\section*{Wall contact theorem: a hard cavity in a model of water}

\subsection*{Problem}

A hard spherical cavity of exclusion radius $R_0=1\,\mathrm{nm}$ sits in water at temperature $T=298\,\mathrm{K}$ and bulk pressure $P=0.1\,\mathrm{MPa}$. The exclusion radius is the distance of closest approach between the centre of a molecule and the centre of the cavity. Beyond that distance the cavity exerts no force.

Let $W(R)$ be the reversible work of forming a cavity of exclusion radius $R$ at fixed temperature, chemical potential and container volume. The cavity--liquid tension $\gamma(R)$ is defined by
\begin{equation}
W(R)=\frac{4\pi}{3}R^3P+4\pi R^2\gamma(R),
\label{eq:def}
\end{equation}
which places the dividing surface on the exclusion sphere.

Water is represented by a classical model liquid with an assumed bulk number density $\rho_b=33\,\mathrm{nm^{-3}}$. Its tension is assumed to follow
\begin{equation}
\gamma(R)=\gamma_\infty\left(1-\frac{2\ell}{R}\right),\qquad R\ge R_{\min},
\label{eq:model}
\end{equation}
with the assumed values $\gamma_\infty=70\,\mathrm{mN/m}$, $\ell=0.1\,\mathrm{nm}$ and $R_{\min}=0.5\,\mathrm{nm}$. All numerical results below belong to this model.

\begin{enumerate}
\item[(a)] Derive the force balance on a planar wall and its hard-wall limit. Find the contact density at a planar hard wall.
\item[(b)] Derive the contact density $\rho(R^+)$ at a hard spherical cavity in terms of $P$ and $\gamma(R)$. Evaluate it at $R_0$.
\item[(c)] Find the work of forming the cavity, the force that resists its growth, and the probability that a given sphere of radius $R_0$ in the bulk liquid holds no molecular centre.
\item[(d)] Find the radius at which the contact density equals $\rho_b$, and the radius at which it is twice the planar value.
\item[(e)] Move the dividing surface inward by $a=0.15\,\mathrm{nm}$. Find the tension on the new surface and recompute the contact density.
\item[(f)] Check the formula of (b) for a gas with a pair potential of finite range, to second order in the activity.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{Premises and conventions}

\begin{enumerate}
\item[(P1)] The fluid is classical and in equilibrium at fixed $T$ and chemical potential. Write $\beta=1/kT$, with $k$ the Boltzmann constant, and $\zeta$ for the activity, normalised so that an ideal gas has bulk density $\zeta$.
\item[(P2)] Molecule $i$ has centre $\mathbf r_i$ and orientation $\omega_i$. The interaction energy $U_N$ of $N$ molecules may depend on orientations and may contain many-body terms. It is invariant under translations and rotations and does not depend on the position of any wall. It is bounded below by a constant times $N$, and $e^{-\beta U_N}$ is continuous except where hard cores touch.
\item[(P3)] A wall or cavity acts through a one-body potential $V(\mathbf r)$ on the molecular centres, independent of orientation.
\item[(P4)] Far from the walls the fluid is one homogeneous, isotropic phase of pressure $P$. The container is macroscopic. Interactions decay fast enough that the grand potential is $-P$ times the volume plus a separate surface term for each wall.
\end{enumerate}

Pressures are carried in MPa and lengths in nm, with
\begin{equation}
1\,\mathrm{mN/m}=1\,\mathrm{MPa\,nm},\qquad
1\,\mathrm{MPa\,nm^3}=10^{-21}\,\mathrm{J}.
\end{equation}
The thermal energy and the pressure scale of the bulk density are
\begin{equation}
kT=4.114\,\mathrm{MPa\,nm^3},\qquad
\rho_b kT=135.8\,\mathrm{MPa}.
\end{equation}

\subsubsection*{Response of the grand potential to a wall}

Define the Boltzmann factor of the wall, $B(\mathbf r)=e^{-\beta V(\mathbf r)}$. Abbreviate $d^3r_i\,d\omega_i$ by $di$, with $\int d\omega_i=1$. The grand partition function and the grand potential are
\begin{equation}
\Xi=\sum_{N=0}^{\infty}\frac{\zeta^N}{N!}\int d1\cdots dN\;e^{-\beta U_N}\prod_{i=1}^{N}B(\mathbf r_i),
\qquad \Omega=-kT\ln\Xi .
\label{eq:Xi}
\end{equation}
The density of centres is $\rho(\mathbf r)=\langle\sum_i\delta(\mathbf r-\mathbf r_i)\rangle$. The $N$ terms of this sum contribute equally. In each, the delta function fixes one molecule at $\mathbf r$, and its factor $B(\mathbf r)$ leaves the integral. Shifting the summation index by one gives
\begin{equation}
\rho(\mathbf r)=B(\mathbf r)\,y(\mathbf r),
\label{eq:rho}
\end{equation}
\begin{equation}
y(\mathbf r)=\frac{\zeta}{\Xi}\sum_{N=0}^{\infty}\frac{\zeta^N}{N!}\int d\omega\,d1\cdots dN\;
e^{-\beta U_{N+1}(\mathbf r,\omega,1,\dots,N)}\prod_{i=1}^{N}B(\mathbf r_i).
\label{eq:y}
\end{equation}
In \eqref{eq:y} the point $\mathbf r$ enters through $U_{N+1}$, and every factor $B$ stands under an integral. The lower bound in (P2) allows dominated convergence. Hence $y$ is continuous in $\mathbf r$ even where $B$ jumps, and it tends to its hard-wall form when a soft wall is made steep. At a hard wall $\rho$ jumps from zero to the value of $y$ there.

Let $V$ depend on a parameter $\lambda$. By (P2), $U_N$ does not. Differentiating the product in \eqref{eq:Xi} gives $N$ equal terms, which sum to the series \eqref{eq:y}:
\begin{equation}
\frac{d\Omega}{d\lambda}
=-kT\int y(\mathbf r)\,\frac{\partial B(\mathbf r)}{\partial\lambda}\,d^3r
=\int\rho(\mathbf r)\,\frac{\partial V(\mathbf r)}{\partial\lambda}\,d^3r .
\label{eq:master}
\end{equation}
The second form needs a differentiable $V$ and uses $\partial B/\partial\lambda=-\beta B\,\partial V/\partial\lambda$. The first form also covers hard walls, because $y$ is continuous.

\subsubsection*{(a) Planar wall}

Take a wall of area $A$ at position $L$, with potential $V(z-L)$. The fluid lies on the side of large $z$: $V\to\infty$ as $z\to-\infty$, and $V\to0$ as $z\to+\infty$. The opposite wall is fixed and macroscopically far away.

A displacement $dL$ removes a slab of bulk fluid of volume $A\,dL$ and carries the surface layer along unchanged. By (P4), $d\Omega/dL=PA$. In \eqref{eq:master} put $\lambda=L$, so that $\partial V/\partial L=-V'(z-L)$. Equate the two expressions and set $L=0$:
\begin{equation}
P=-\int_{-\infty}^{\infty}\rho(z)\,V'(z)\,dz .
\label{eq:balance}
\end{equation}
The force of the wall on one molecule, along $+z$, is $-V'(z)$. Thus \eqref{eq:balance} equates the mean force per area that the wall exerts on the fluid to the bulk pressure.

For the hard limit use \eqref{eq:rho} to write $-\rho V'=kT\,y\,B'$. Then
\begin{equation}
\beta P=\int_{-\infty}^{\infty}y(z)\,B'(z)\,dz .
\label{eq:yB}
\end{equation}
Let a monotonic $V$ steepen to a hard wall at $z=0$. The function $B$ rises from 0 to 1, so $B'$ is non-negative, has unit integral and concentrates at $z=0$. In the limit $B'=\delta(z)$, and the integral equals $y(0)=\rho(0^+)$:
\begin{equation}
\boxed{\;\rho(0^+)=\beta P\;}
\label{eq:planar}
\end{equation}
This is the wall contact theorem. It holds for any interaction that meets (P2) and (P4). Two such fluids at equal $T$ and $P$ have equal contact densities, whatever their bulk densities.

If the hard wall carries a smooth tail $V_t(z)$ for $z>0$, then $B'$ has a delta function of weight $e^{-\beta V_t(0)}$ and a regular part $-\beta V_t'B$. Equation \eqref{eq:yB} becomes
\begin{equation}
kT\rho(0^+)=P+\int_0^\infty\rho(z)\,V_t'(z)\,dz .
\end{equation}
An attractive tail, $V_t'>0$, therefore raises the contact density above $\beta P$. The walls of this problem have $V_t=0$.

With the data,
\begin{equation}
\rho(0^+)=\frac{0.1\,\mathrm{MPa}}{4.114\,\mathrm{MPa\,nm^3}}
=0.0243\,\mathrm{nm^{-3}},
\end{equation}
\begin{equation}
\frac{\rho(0^+)}{\rho_b}=\frac{P}{\rho_b kT}=7.37 \times 10^{-4}.
\end{equation}
Since $P<\rho_b kT$, the model liquid is depleted at contact with a planar hard wall.

\subsubsection*{(b) Spherical cavity}

Centre the cavity at the origin. Then $B(\mathbf r)=\Theta(r-R)$, with $\Theta$ the unit step, and $\partial B/\partial R=-\delta(r-R)$. By (P2) and (P4), $y$ depends on the distance $r$ and not on direction. At fixed temperature, chemical potential and container volume the reversible work is $W(R)=\Omega(R)-\Omega(0)$. Equation \eqref{eq:master} with $\lambda=R$ gives
\begin{equation}
\frac{dW}{dR}=kT\int_0^\infty 4\pi r^2\,y(r)\,\delta(r-R)\,dr
=4\pi R^2\,kT\rho(R^+).
\label{eq:force}
\end{equation}
So $kT\rho(R^+)$ is the normal force per area on the exclusion sphere.

The bulk pressure is fixed by the temperature and the chemical potential, and does not vary with $R$. Differentiating the definition \eqref{eq:def} gives
\begin{equation}
\frac{dW}{dR}=4\pi R^2P+8\pi R\,\gamma+4\pi R^2\frac{d\gamma}{dR}.
\end{equation}
Equate this to \eqref{eq:force} and divide by $4\pi R^2$:
\begin{equation}
\boxed{\;kT\rho(R^+)=P+\frac{2\gamma(R)}{R}+\frac{d\gamma}{dR}\;}
\label{eq:sphere}
\end{equation}
The three terms come from the change of volume, the change of area and the change of tension with radius. The derivation used (P1)--(P4) and \eqref{eq:def}, with no expansion in $1/R$. Hence \eqref{eq:sphere} holds for every $R>0$.

For the model \eqref{eq:model}, $d\gamma/dR=2\gamma_\infty\ell/R^2$ and $2\gamma/R=2\gamma_\infty/R-4\gamma_\infty\ell/R^2$. The derivative cancels half of the term in $1/R^2$:
\begin{equation}
kT\rho(R^+)=P+\frac{2\gamma_\infty}{R}\left(1-\frac{\ell}{R}\right),\qquad R\ge R_{\min}.
\label{eq:contact}
\end{equation}
As $R\to\infty$ this reduces to \eqref{eq:planar}.

At $R=R_0$ the tension and the two surface terms are
\begin{align}
\gamma(R_0)&=70\,\mathrm{mN/m}\times\left(1-\frac{2\times 0.1\,\mathrm{nm}}{1\,\mathrm{nm}}\right)
=56\,\mathrm{mN/m},\\
\frac{2\gamma(R_0)}{R_0}&=\frac{2\times 56\,\mathrm{MPa\,nm}}{1\,\mathrm{nm}}
=112.0\,\mathrm{MPa},\\
\left.\frac{d\gamma}{dR}\right|_{R_0}&=\frac{2\times 70\,\mathrm{MPa\,nm}\times 0.1\,\mathrm{nm}}{(1\,\mathrm{nm})^2}
=14.0\,\mathrm{MPa}.
\end{align}
Their sum with $P$ is
\begin{equation}
kT\rho(R_0^+)=(0.1+112.0+14.0)\,\mathrm{MPa}
=126.1\,\mathrm{MPa},
\label{eq:stress}
\end{equation}
so that
\begin{equation}
\rho(R_0^+)=\frac{126.1\,\mathrm{MPa}}{4.114\,\mathrm{MPa\,nm^3}}
=30.6\,\mathrm{nm^{-3}},
\qquad
\frac{\rho(R_0^+)}{\rho_b}=0.929.
\end{equation}
This is $1261$ times the planar contact density. The area term supplies $88.8\,\%$ of it, the derivative term $11.1\,\%$, and the bulk pressure $0.079\,\%$.

Setting $\ell=0$ in \eqref{eq:contact} would give $\rho(R_0^+)/\rho_b=1.03$. At this radius the curvature dependence of the tension thus takes the contact density from above the bulk density to below it.

\subsubsection*{(c) Work, force and probability}

The two terms of \eqref{eq:def} are
\begin{align}
\frac{4\pi}{3}R_0^3P&=\frac{4\pi}{3}\,(1\,\mathrm{nm})^3\times 0.1\,\mathrm{MPa}
=0.419\,\mathrm{MPa\,nm^3},\\
4\pi R_0^2\gamma(R_0)&=4\pi\,(1\,\mathrm{nm})^2\times 56\,\mathrm{MPa\,nm}
=703.7\,\mathrm{MPa\,nm^3}.
\end{align}
Hence
\begin{equation}
W(R_0)=704.1\,\mathrm{MPa\,nm^3}=171.1\,kT,
\end{equation}
or $424\,\mathrm{kJ}$ per mole of cavities.

The force that resists growth is the force conjugate to $R$. From \eqref{eq:force} and \eqref{eq:stress},
\begin{equation}
\left.\frac{dW}{dR}\right|_{R_0}=4\pi\,(1\,\mathrm{nm})^2\times 126.1\,\mathrm{MPa}
=1.58 \times 10^{-9}\,\mathrm{N}.
\end{equation}
It is the inward normal force summed over the sphere. The vector sum of the forces vanishes by symmetry.

For a hard cavity the product of the factors $B$ in \eqref{eq:Xi} equals 1 if no centre lies within $R$, and 0 otherwise. The ratio $\Xi(R)/\Xi(0)$ is therefore the probability $p_0(R)$ that this sphere is empty in the unperturbed liquid:
\begin{equation}
p_0(R)=e^{-\beta W(R)},\qquad
\log_{10}p_0(R_0)=-\frac{\beta W(R_0)}{\ln 10}=-74.3.
\end{equation}

\subsubsection*{(d) Dependence on the radius}

Differentiate \eqref{eq:contact}:
\begin{equation}
kT\,\frac{d\rho(R^+)}{dR}=-\frac{2\gamma_\infty}{R^2}\left(1-\frac{2\ell}{R}\right).
\end{equation}
This is negative for $R>2\ell$. Since $R_{\min}>2\ell$, the contact density falls monotonically over the whole range of the model and approaches $\beta P$ from above.

Prescribe a contact density $\rho^*$ between $\beta P$ and $\rho(R_{\min}^+)$, and put $\Pi=kT\rho^*-P$. Equation \eqref{eq:contact} becomes the quadratic $\Pi R^2-2\gamma_\infty R+2\gamma_\infty\ell=0$, with roots
\begin{equation}
R_\pm=\frac{\gamma_\infty}{\Pi}\,(1\pm q),\qquad
q=\sqrt{1-\frac{2\Pi\ell}{\gamma_\infty}} .
\end{equation}
The lower root equals $2\ell/(1+q)\le2\ell$ and lies outside the range of \eqref{eq:model}. The solution is $R_+$.

For $\rho^*=\rho_b$, $\Pi=135.7\,\mathrm{MPa}$ and $q=0.783$, so
\begin{equation}
R_+=\frac{70\,\mathrm{MPa\,nm}}{135.7\,\mathrm{MPa}}\,(1+0.783)
=0.920\,\mathrm{nm}.
\end{equation}
The given cavity is larger than this, in agreement with $\rho(R_0^+)<\rho_b$ in (b).

For $\rho^*=2\beta P$, $\Pi=P$ and $q=0.99986$, so
\begin{equation}
R_+=\frac{70\,\mathrm{MPa\,nm}}{0.1\,\mathrm{MPa}}\,(1+0.99986)
=1400\,\mathrm{nm}.
\end{equation}
Between $R_{\min}$ and this radius the two surface terms of \eqref{eq:sphere} together exceed the bulk pressure.

The plot below shows the contact density \eqref{eq:contact} and the part due to the two surface terms against $R\ge R_{\min}$, at $T=298\,\mathrm{K}$, $P=0.1\,\mathrm{MPa}$, $\gamma_\infty=70\,\mathrm{mN/m}$ and $\ell=0.1\,\mathrm{nm}$. The contact density drops below $\rho_b$ at $R=0.920\,\mathrm{nm}$ and then follows the surface terms, falling nearly as $1/R$. These terms cross the planar value $\beta P$ at $R=1400\,\mathrm{nm}$, and beyond that radius the full result levels off towards $\beta P$.

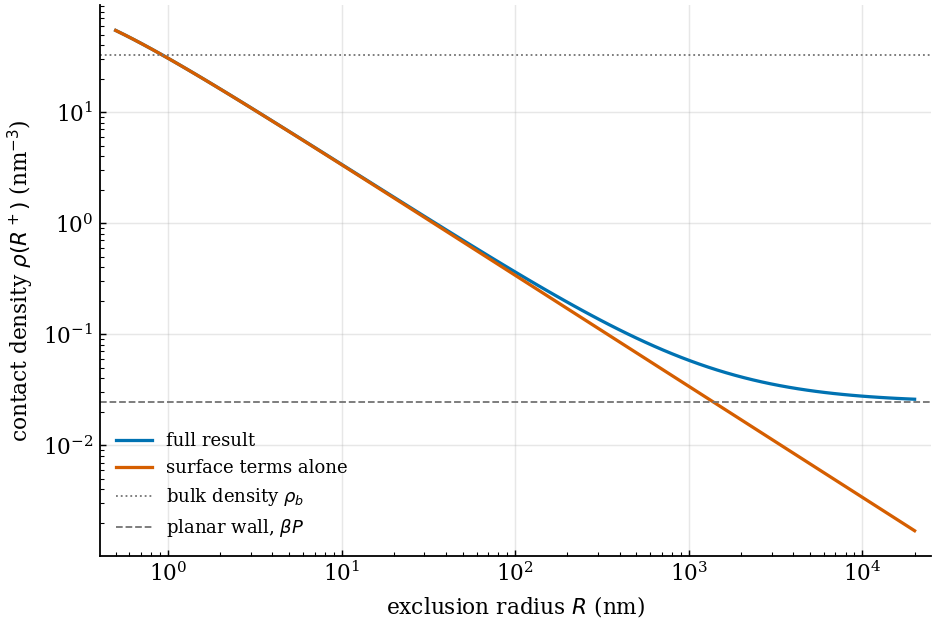

\subsubsection*{(e) Shift of the dividing surface}

Let $R_s=R-a$ with $a$ fixed. The cavity, and with it $W$, is unchanged. The tension $\gamma_s$ on the new surface is defined by
\begin{equation}
W=\frac{4\pi}{3}R_s^3P+4\pi R_s^2\,\gamma_s(R_s).
\label{eq:defs}
\end{equation}
Equation \eqref{eq:force} contains no dividing surface, and $dR_s=dR$. Differentiating \eqref{eq:defs} therefore gives
\begin{equation}
kT\rho(R^+)=\left(\frac{R_s}{R}\right)^2\left[P+\frac{2\gamma_s}{R_s}+\frac{d\gamma_s}{dR_s}\right].
\label{eq:shifted}
\end{equation}
The prefactor is the ratio of the area of the dividing surface to that of the exclusion sphere. Equation \eqref{eq:sphere} is the case $a=0$.

To find $\gamma_s$, equate \eqref{eq:defs} to \eqref{eq:def}:
\begin{equation}
\gamma_s=\frac{R^2\gamma(R)}{R_s^2}+\frac{P\,(R^3-R_s^3)}{3R_s^2}.
\end{equation}
Insert \eqref{eq:model} and $R=R_s+a$, and collect powers of $R_s$:
\begin{equation}
\gamma_s=\gamma_\infty+Pa+\frac{c_1}{R_s}+\frac{c_2}{R_s^2},\qquad
\frac{d\gamma_s}{dR_s}=-\frac{c_1}{R_s^2}-\frac{2c_2}{R_s^3},
\end{equation}
where
\begin{align}
c_1&=2\gamma_\infty(a-\ell)+Pa^2=7.00\,\mathrm{MPa\,nm^2},\\
c_2&=\gamma_\infty a\,(a-2\ell)+\tfrac13Pa^3=-0.525\,\mathrm{MPa\,nm^3}.
\end{align}
For the given cavity $R_s=0.85\,\mathrm{nm}$, which gives $\gamma_s=77.5\,\mathrm{mN/m}$ and $d\gamma_s/dR_s=-8.0\,\mathrm{MPa}$. Equation \eqref{eq:shifted} reads
\begin{equation}
kT\rho(R_0^+)=0.7225\times(0.1+182.4-8.0)\,\mathrm{MPa}
=126.1\,\mathrm{MPa},
\end{equation}
in agreement with \eqref{eq:stress}. The shift raises the tension and reverses the sign of its slope, while the contact density stays at $30.6\,\mathrm{nm^{-3}}$. A value of the tension thus refers to a stated dividing surface.

\subsubsection*{(f) Check to second order in the activity}

Take spherical molecules with pair potential $u(s)$ and Mayer function $f(s)=e^{-\beta u(s)}-1$. Let $f$ vanish beyond a range smaller than $2R$. Define the moments
\begin{equation}
m_n=\int_0^\infty s^nf(s)\,ds,
\end{equation}
which do not depend on $R$. All equations of this part hold up to terms of order $\zeta^3$. Expanding \eqref{eq:Xi} and \eqref{eq:y} gives
\begin{align}
\ln\Xi&=\zeta\int B(\mathbf r)\,d^3r+\frac{\zeta^2}{2}\iint B(\mathbf r)B(\mathbf r')\,f(|\mathbf r-\mathbf r'|)\,d^3r\,d^3r',
\label{eq:lnXi}\\
y(\mathbf r)&=\zeta+\zeta^2\int B(\mathbf r')\,f(|\mathbf r-\mathbf r'|)\,d^3r'.
\label{eq:y2}
\end{align}
In the bulk $B=1$, and $\ln\Xi$ per volume is
\begin{equation}
\beta P=\zeta+2\pi m_2\zeta^2 .
\end{equation}

\paragraph{Contact density from the density profile.}
Put $\mathbf r$ on the exclusion sphere. Let $\mathbf r'$ lie at distance $s$ from it, at angle $\theta$ to the outward normal. Then $r'^2=R^2+s^2+2Rs\cos\theta$, so $\mathbf r'$ is outside the cavity when $\cos\theta>-s/2R$. For $s<2R$ these directions fill the solid angle $2\pi(1+s/2R)$. Equation \eqref{eq:y2} gives
\begin{equation}
\rho(R^+)=\zeta+2\pi\zeta^2\int_0^\infty s^2\left(1+\frac{s}{2R}\right)f(s)\,ds
=\beta P+\frac{\pi\zeta^2m_3}{R}.
\label{eq:direct}
\end{equation}
The limit $R\to\infty$ reproduces \eqref{eq:planar}.

\paragraph{Contact density from the tension.}
Write $B=1-\chi$, where $\chi$ is 1 inside the cavity and 0 outside, and let $v=4\pi R^3/3$. In \eqref{eq:lnXi} the terms linear in $\chi$ are proportional to $v$. The term quadratic in $\chi$ contains the volume $v_2(s)$ common to two spheres of radius $R$ whose centres are a distance $s$ apart. This volume consists of two equal caps:
\begin{equation}
v_2(s)=2\int_{s/2}^{R}\pi(R^2-x^2)\,dx=v-\pi R^2s+\frac{\pi s^3}{12},\qquad s\le2R .
\end{equation}
Then $\beta W=\ln\Xi(0)-\ln\Xi(R)$ is
\begin{align}
\beta W&=\zeta v+4\pi m_2\zeta^2v-\frac{\zeta^2}{2}\int_0^\infty4\pi s^2f(s)\,v_2(s)\,ds\nonumber\\
&=\beta Pv+2\pi^2\zeta^2\left(R^2m_3-\frac{m_5}{12}\right).
\end{align}
Comparison with \eqref{eq:def} identifies the tension,
\begin{equation}
\beta\gamma(R)=\frac{\pi\zeta^2}{2}\left(m_3-\frac{m_5}{12R^2}\right),
\end{equation}
and the two surface terms of \eqref{eq:sphere} are
\begin{equation}
\frac{2\beta\gamma}{R}=\frac{\pi\zeta^2m_3}{R}-\frac{\pi\zeta^2m_5}{12R^3},\qquad
\beta\frac{d\gamma}{dR}=\frac{\pi\zeta^2m_5}{12R^3}.
\end{equation}
The derivative term cancels the term in $m_5$. Equation \eqref{eq:sphere} therefore gives $\rho(R^+)=\beta P+\pi\zeta^2m_3/R$, which is the direct result \eqref{eq:direct}.